\section*{Appendix: Limits and scaling of the $E\otimes e$ problem with half-odd vibronic angular momentum}

\subsection*{Model and dimensional analysis}

The model system is a vacancy of site symmetry $C_{3v}$ in a two-dimensional semiconductor channel. One electron occupies an orbital doublet $E$, spin--orbit coupling is left out, and the doublet couples to one degenerate pair of modes $e$ with mass $M$, angular frequency $\omega$ and displacement $\mathbf Q=Q(\cos\phi,\sin\phi)$. In the complex electronic basis $|\pm\rangle$, with $\sigma_+=|+\rangle\langle-|$ and $\sigma_-=|-\rangle\langle+|$, the Hamiltonian is
\begin{equation}
H=\frac{P^2}{2M}+\frac{M\omega^2Q^2}{2}+FQ\left(e^{-i\phi}\sigma_++e^{i\phi}\sigma_-\right)+\frac{G Q^2}{2}\left(e^{2i\phi}\sigma_++e^{-2i\phi}\sigma_-\right).
\end{equation}
The five quantities $M,\omega,F,G,\hbar$ contain three independent dimensions, which leaves two dimensionless groups. With the length $a=\sqrt{\hbar/(M\omega)}$, $\rho=Q/a$ and energies in units of $\hbar\omega$,
\begin{equation}
h=\tfrac12(-\nabla^2+\rho^2)+k\rho\left(e^{-i\phi}\sigma_++e^{i\phi}\sigma_-\right)+\tfrac g2\rho^2\left(e^{2i\phi}\sigma_++e^{-2i\phi}\sigma_-\right),
\label{eq:h}
\end{equation}
\begin{equation}
k=\frac{Fa}{\hbar\omega},\qquad g=\frac{G}{M\omega^2},\qquad D=\frac{k^2}{2}=\frac{E_{JT}}{\hbar\omega},\qquad E_{JT}=\frac{F^2}{2M\omega^2}.
\end{equation}
At fixed $F$, $G$ and force constant $M\omega^2$, the parameter $D$ grows as $M^{1/2}$ and $g$ does not depend on $M$. A heavier mode therefore moves the system towards large $D$.

\subsection*{The conserved quantity}

Let $l=-i\partial_\phi$, which has integer eigenvalues, and $j=l+\sigma_z/2$. The factor $e^{-i\phi}$ lowers $l$ by 1 while $\sigma_+$ raises $\sigma_z/2$ by 1, so the linear coupling commutes with $j$. The oscillator part commutes with $l$ and with $\sigma_z$. For $g=0$ the half-odd number $j$ is thus conserved.

The reflection $\phi\to-\phi$ combined with $\sigma_x$ leaves $h$ unchanged and reverses $j$. Levels $+j$ and $-j$ are therefore degenerate at $g=0$.

Under the threefold rotation the doublet components $|\pm\rangle$ acquire the phases $e^{\mp2\pi i/3}$, so that
\begin{equation}
C_3=e^{2\pi i(l-\sigma_z)/3}=-e^{2\pi i j/3}.
\end{equation}
For $j=\pm1/2$ mod 3 the eigenvalues are $e^{\mp2\pi i/3}$, and a pair $\pm j$ spans $E$. For $j=3/2$ mod 3 the eigenvalue is 1; the reflection exchanges the two members of the pair, and their sum and difference span $A_1+A_2$. The term in $g$ changes $j$ by $\pm3$. It conserves $j$ mod 3 and can split the $A_1+A_2$ pairs, while the $E$ pairs stay degenerate by symmetry.

\subsection*{Small $D$ at fixed $j$, with $g=0$}

Take $j>0$ and $\nu=j-1/2$. In oscillator states with $n=\nu,\nu+1,\nu+2,\dots$ quanta, alternately on $|+\rangle$ with $l=\nu$ and on $|-\rangle$ with $l=\nu+1$, the block of given $j$ is tridiagonal. Its diagonal is $n+1$ and its off-diagonal elements are
\begin{equation}
k\sqrt{\nu+1},\;k\sqrt1,\;k\sqrt{\nu+2},\;k\sqrt2,\;\dots
\label{eq:chain}
\end{equation}
Second-order perturbation theory lowers the first level by $(\nu+1)k^2$. The fourth-order terms are $-(\nu+1)k^4/2$ from the path through the third state and $+(\nu+1)^2k^4$ from normalization. Hence
\begin{equation}
\epsilon_j=\left(|j|+\tfrac12\right)\left[1-2D+4|j|D^2+O(D^3)\right].
\label{eq:weak}
\end{equation}
The gap between the lowest levels with $|j|=3/2$ and $|j|=1/2$ is
\begin{equation}
\Delta=1-2D+10D^2+O(D^3).
\label{eq:gapweak}
\end{equation}
The second level with $|j|=1/2$ is pushed up by $k^2$ from below and down by $k^2$ from above, and stays at $2+O(D^2)$. The one-quantum multiplet therefore splits by $4D$ to first order in $D$.

\subsection*{Large $D$ at fixed $j$, with $g=0$}

Write the two components as $\rho^{-1/2}u_\pm(\rho)\,e^{i(j\mp1/2)\phi}$. Since $l^2-\tfrac14=j^2-j\sigma_z$, the radial Hamiltonian is
\begin{equation}
h_j=-\frac12\frac{d^2}{d\rho^2}+\frac{\rho^2}{2}+k\rho\,\sigma_x+\frac{j^2-j\sigma_z}{2\rho^2}.
\label{eq:radial}
\end{equation}
On the lower sheet, $\sigma_x=-1$, the potential $\rho^2/2-k\rho$ has its minimum $-D$ at $\rho=k$ and unit radial frequency. With $\rho=k+x$ and $\langle x^2\rangle=1/2$,
\begin{equation}
\left\langle\rho^{-2}\right\rangle=k^{-2}\left(1+\frac{3}{2k^2}+\dots\right).
\end{equation}
The term in $\sigma_z$ couples to the upper sheet across a gap $2k^2$ and enters at order $j^2/k^6$. The centrifugal shift of the radius contributes at order $j^4/k^6$. Through order $D^{-2}$ the result is a rotor with half-odd quantum number,
\begin{equation}
\epsilon_j=-D+\frac12+\frac{j^2}{4D}\left(1+\frac{3}{4D}\right)+O(D^{-3}),
\label{eq:strong}
\end{equation}
\begin{equation}
\Delta=\frac1{2D}\left(1+\frac3{4D}\right)+O(D^{-3}).
\label{eq:gapstrong}
\end{equation}
At fixed force constants the leading rotor quantum $\hbar\omega/(4D)$ scales as $1/M$.

The leading gaps, 1 and $1/(2D)$, meet at $D=1/2$. There $k=1$, and the trough radius equals the root-mean-square radius of the uncoupled ground state. Both corrected expansions exceed the eigenvalue gap at this point, as the table below shows.

The gap falls smoothly from near the oscillator value 1 towards the rotor form $1/(2D)$, and it lies below both leading forms where they meet. Plotted against $D$ on logarithmic axes are these two forms and the gap $\Delta$ between the lowest levels with $|j|=3/2$ and $|j|=1/2$, obtained by diagonalization at fixed $g=0$.

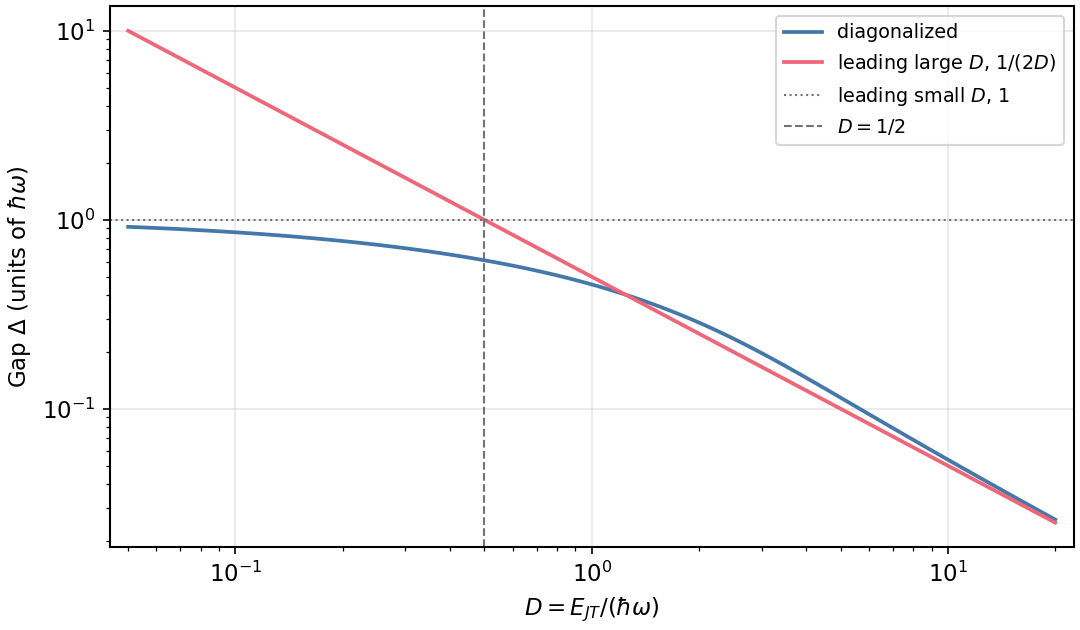

\subsection*{Large $|j|$ at fixed $D$, with $g=0$}

For $|j|\to\infty$ the centrifugal and elastic energies balance at $\rho=\sqrt{|j|}$. Around this radius their sum is $|j|+2x^2$, which gives radial frequency 2 and zero-point energy 1. The lower sheet adds $-k\sqrt{|j|}-kx$, and completing the square yields $-k^2/8$. Thus
\begin{equation}
\epsilon_j=|j|+1-\sqrt{2D|j|}-\frac D4+O(|j|^{-1/2}).
\label{eq:largej}
\end{equation}
For small $D$, the first two states of the block give
\begin{equation}
\epsilon_j=|j|+1-\sqrt{\tfrac14+2D\left(|j|+\tfrac12\right)}+O(D).
\end{equation}
The two terms under the root are equal at $|j|+1/2=1/(8D)$, which separates the regime of Eq.~\eqref{eq:weak} from that of Eq.~\eqref{eq:largej}.

For large $D$, minimizing the lower-sheet potential with its centrifugal term gives, for $s=\rho/k$,
\begin{equation}
s^4-s^3=\frac{j^2}{4D^2}.
\end{equation}
The crossover from rotor to large-$|j|$ behaviour thus lies at $|j|\sim2D$. At $|j|=2D$ the radius has grown by the factor $s=1.38$.

\subsection*{The second-order coupling}

Shifting $\phi$ by $\pi$ and conjugating with $\sigma_z$ reverses the sign of $g$, so $0<g<1$ is taken. The lower sheet becomes
\begin{equation}
U=\frac{\rho^2}{2}-\rho\sqrt{k^2+gk\rho\cos3\phi+\frac{g^2\rho^2}{4}}.
\end{equation}
Along $\cos3\phi=\pm1$ its radial minima are $-D/(1\mp g)$. These are three wells and three saddles, separated by the barrier
\begin{equation}
B=\frac{2gD}{1-g^2}.
\label{eq:barrier}
\end{equation}

\paragraph{Small $g$.} Let $f$ be the $|+\rangle$ component of the normalized lowest state with $j=3/2$. Reflection gives the partner with $j=-3/2$, whose $|-\rangle$ component has the same radial part. The coupling connects the two through $f$ alone, since the angular integral of the other term vanishes. The matrix element is $\tfrac g2\langle f|\rho^2|f\rangle$, and the $A_1$--$A_2$ splitting to first order in $g$ is
\begin{equation}
\delta=gS,\qquad S=\langle f|\rho^2|f\rangle .
\label{eq:split}
\end{equation}
For small $D$ the unperturbed state gives $S=2$. At order $k^2$ the admixture of the third state of the block adds $2k^2$ and the loss of norm of the first removes $4k^2$, so $S=2-4D+O(D^2)$. For large $D$ half the weight lies on $|+\rangle$ and $\langle\rho^2\rangle=k^2+1/2$ to this order, so $S=D+1/4+O(D^{-1})$. The leading forms 2 and $D$ meet at $D=2$.

\paragraph{Hindered rotation.} For $D\gg1$ and $g\ll1$, fixing $\rho=k$ and keeping the first order in $g$ gives, apart from the constant $-D+1/2$,
\begin{equation}
h_{\rm rot}=\frac{j^2}{4D}-gD\cos3\phi=\frac{1}{4D}\left(j^2-\lambda\cos3\phi\right),\qquad \lambda=4gD^2 .
\label{eq:rot}
\end{equation}
The angular functions are $e^{ij\phi}$ with half-odd $j$. For $\lambda\ll1$ the $|j|=3/2$ pair splits by $gD$. The state $j=1/2$ couples to $7/2$ and $-5/2$, and its energy shifts by
\begin{equation}
-\frac{g^2D^2}{4}\left(\frac D3+\frac{2D}3\right)=-\frac{g^2D^3}{4}.
\label{eq:shift}
\end{equation}
For $\lambda\gg1$ the state is localized in the wells. The moment of inertia is $2D$ and the libration frequency is $\Omega=3\sqrt{g/2}$. The quartic term of the cosine contributes $-\tfrac{27}{8}gD\langle\phi^4\rangle=-9/(64D)$, and the lowest eigenvalue of $h_{\rm rot}$ is
\begin{equation}
\epsilon=-gD+\frac32\sqrt{\frac g2}-\frac{9}{64D}+\dots
\label{eq:lib}
\end{equation}
Three wells supply one state to each class of $j$ mod 3, so one $E$ pair and one $A$ level merge in this limit.

The crossover follows from equating the leading barrier $2gD$ with the libration zero-point energy $\Omega/2$:
\begin{equation}
g_c=\frac{9}{32D^2},\qquad\lambda_c=\frac98 .
\label{eq:gc}
\end{equation}
Equating the barrier with the rotor energy $9/(16D)$ of $|j|=3/2$ gives the same $g_c$.

\subsection*{Numbers for the model vacancy}

The following table lists $\Delta$ and $S$ from diagonalizing the blocks of Eq.~\eqref{eq:chain}, together with the expansions \eqref{eq:gapweak} and \eqref{eq:gapstrong}. Gaps are in units of $\hbar\omega$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$D$ & $\Delta$, diagonalized & $\Delta$, small $D$ & $\Delta$, large $D$ & $S$, diagonalized\\
\hline
0.05 & 0.918 & 0.925 & -- & 1.88\\
0.5 & 0.611 & 2.50 & 2.50 & 1.97\\
4.0 & 0.146 & -- & 0.148 & 4.66\\
20 & 0.0260 & -- & 0.0259 & 20.3\\
\hline
\end{tabular}
\end{center}

For the vacancy the assumed parameters are $\hbar\omega=30$~meV, $E_{JT}=120$~meV, $M=30$~amu and $g=0.01$. They give $D=4.0$, on the large-$D$ side of the crossover at $1/2$. The trough radius is $ka=19.3$~pm.

The diagonalized gap between the $|j|=1/2$ and $|j|=3/2$ pairs at $g=0$ is 4.38~meV, and Eq.~\eqref{eq:gapstrong} gives 4.45~meV. The change from rotor to large-$|j|$ behaviour is set by $2D=8.0$.

The barrier of Eq.~\eqref{eq:barrier} is 2.40~meV. Equation~\eqref{eq:gc} gives $g_c=0.0176$, so the assumed $g$ lies on the side of hindered rotation rather than localization. The $A_1$--$A_2$ splitting from Eq.~\eqref{eq:split} is 1.40~meV with the diagonalized $S$ and 1.27~meV with its large-$D$ form. The shift of the lowest $E$ pair from Eq.~\eqref{eq:shift} is −0.0480~meV. These energies belong to the model with the stated parameters.